## Problem

A primitive-model NaCl solution fills a rigid, electroneutral charged oxide matrix. Ions and matrix sites are point charges $\pm e$. The solution is at 300 K, with uniform assumed relative permittivity 80. The matrix is a frozen equilibrium configuration of its charges at an assumed 1200 K and relative permittivity 10.

Data, made for the exercise and rounded, at $k=$ 0.8 nm$^{-1}$:

- connected charge structure factor $S_c=$ 0.38 ± 0.01
- blocked charge structure factor $S_b=$ 0.086 ± 0.002

Find the total mobile-ion density $N$ and matrix-charge density $N_0$, both per total volume.

## Replica equations

Index 0 is the matrix, 1 the fluid. In Fourier space $h,c$ are matrices over ion species; $\rho_0,\rho_1$ are diagonal density matrices. For $s$ equivalent fluid replicas, which do not interact with each other, Ornstein–Zernike gives

$$h_{10}=c_{10}+c_{10}\rho_0h_{00}+[c_{11}+(s-1)c_{12}]\rho_1h_{10},$$
$$h_{11}=c_{11}+c_{10}\rho_0h_{01}+c_{11}\rho_1h_{11}+(s-1)c_{12}\rho_1h_{12}.$$

Set $c_b=c_{12}$, $c_c=c_{11}-c_{12}$, and likewise for $h$. Assuming replica symmetry and continuation to $s\to0$:

$$h_{00}=c_{00}+c_{00}\rho_0h_{00},\qquad h_{10}=c_{10}+c_{10}\rho_0h_{00}+c_c\rho_1h_{10},$$
$$h_{11}=c_{11}+c_{10}\rho_0h_{01}+c_c\rho_1h_{11}+c_b\rho_1h_c.$$

Subtracting the $h_{12}$ equation from the $h_{11}$ equation gives

$$h_c=c_c+c_c\rho_1h_c.$$

For a one-component fluid, number fluctuations in each fixed matrix, then averaged over matrices, give
$$\frac{\partial\rho_1}{\partial(\beta\mu_1)}=\rho_1[1+\rho_1h_c(k\to0)]$$
at fixed $\beta$, volume and matrix.

**Closure.** Replicas have $u_{12}=0$. PY, $c=g(1-e^{\beta u})$, then gives $c_b=0$. So does MSA, $c=-\beta u$ outside cores, since replicas share no core.

## Charge response

Use point-ion MSA. With valence vectors $z,z_0$ and $\ell=e^2/(4\pi\epsilon_0\epsilon_rk_BT)$,

$$c_c=-\frac{4\pi\ell}{k^2}zz^T,\qquad c_{10}=-\frac{4\pi\ell}{k^2}zz_0^T.$$

Define $N=z^T\rho_1z$, $\kappa^2=4\pi\ell N$. Contracting with $z$:

$$S_c=\frac{z^T(\rho_1+\rho_1h_c\rho_1)z}{N}=\frac{k^2}{k^2+\kappa^2},$$
$$S_b=\frac{z^T\rho_1h_b\rho_1z}{N}=\frac{M}{N}\left(\frac{\kappa^2}{k^2+\kappa^2}\right)^2.$$

Here $M=z_0^T(\rho_0+\rho_0h_{00}\rho_0)z_0$. The same closure at the freezing conditions, with Bjerrum length $\ell_0$, gives

$$M=\frac{N_0k^2}{k^2+4\pi\ell_0N_0}.$$

## Inversion

Write $x=S_c$, $y=S_b$. Since $\kappa^2/(k^2+\kappa^2)=1-x$,

$$N=\frac{k^2(1-x)}{4\pi\ell x},\qquad M=\frac{k^2y}{4\pi\ell x(1-x)},$$
$$N_0=AM,\qquad A=\frac{k^2}{k^2-4\pi\ell_0M}.$$

A positive solution needs $4\pi\ell_0M<k^2$; the data satisfy this.

## Errors

To first order,

$$\frac{\delta N}{N}=-\frac{\delta x}{x(1-x)},\qquad
\frac{\delta N_0}{N_0}=A\left[\frac{\delta y}{y}-\frac{(1-2x)\,\delta x}{x(1-x)}\right].$$

For independent errors with standard deviations $\sigma_x,\sigma_y$, and fixed $k,\ell,\ell_0$:

$$\frac{\sigma_N}{N}=\frac{\sigma_x}{x(1-x)},\qquad
\frac{\sigma_{N_0}}{N_0}=A\sqrt{\left(\frac{\sigma_y}{y}\right)^2+\left(\frac{(1-2x)\sigma_x}{x(1-x)}\right)^2}.$$

Here $A=$ 3.70: relative errors in $M$ grow by this factor in $N_0$. The $S_b$ error contributes more to $\sigma_{N_0}$ than the $S_c$ error. At $k=\kappa$, $x=1/2$ and the $S_c$ contribution to $\sigma_{N_0}$ vanishes at this order.

The inferred $N_0$ climbs ever more steeply with $S_b$, while $M$ grows only linearly, so the same error in $S_b$ costs more in $N_0$ the larger $S_b$ is. Both are plotted at fixed $k=$ 0.8 nm$^{-1}$ and $S_c=$ 0.38, with the temperatures and permittivities of the problem; the vertical line marks the given $S_b$.

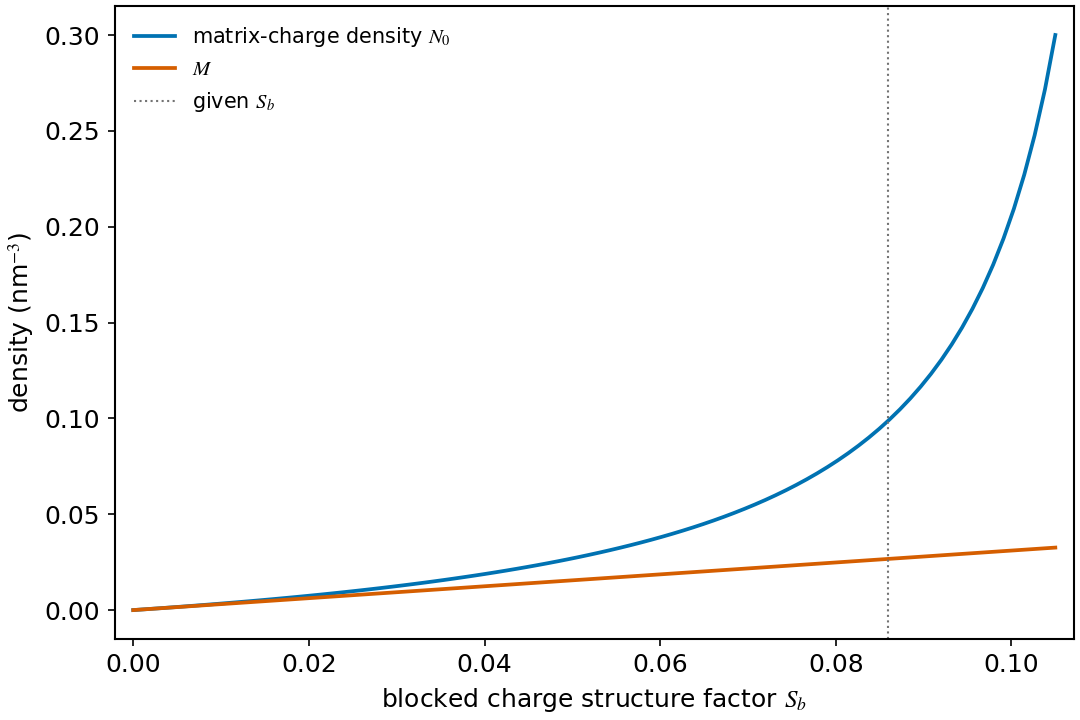

**Model results**

- $N=$ 0.1193 ± 0.0051 nm$^{-3}$
- $N_0=$ 0.0989 ± 0.0093 nm$^{-3}$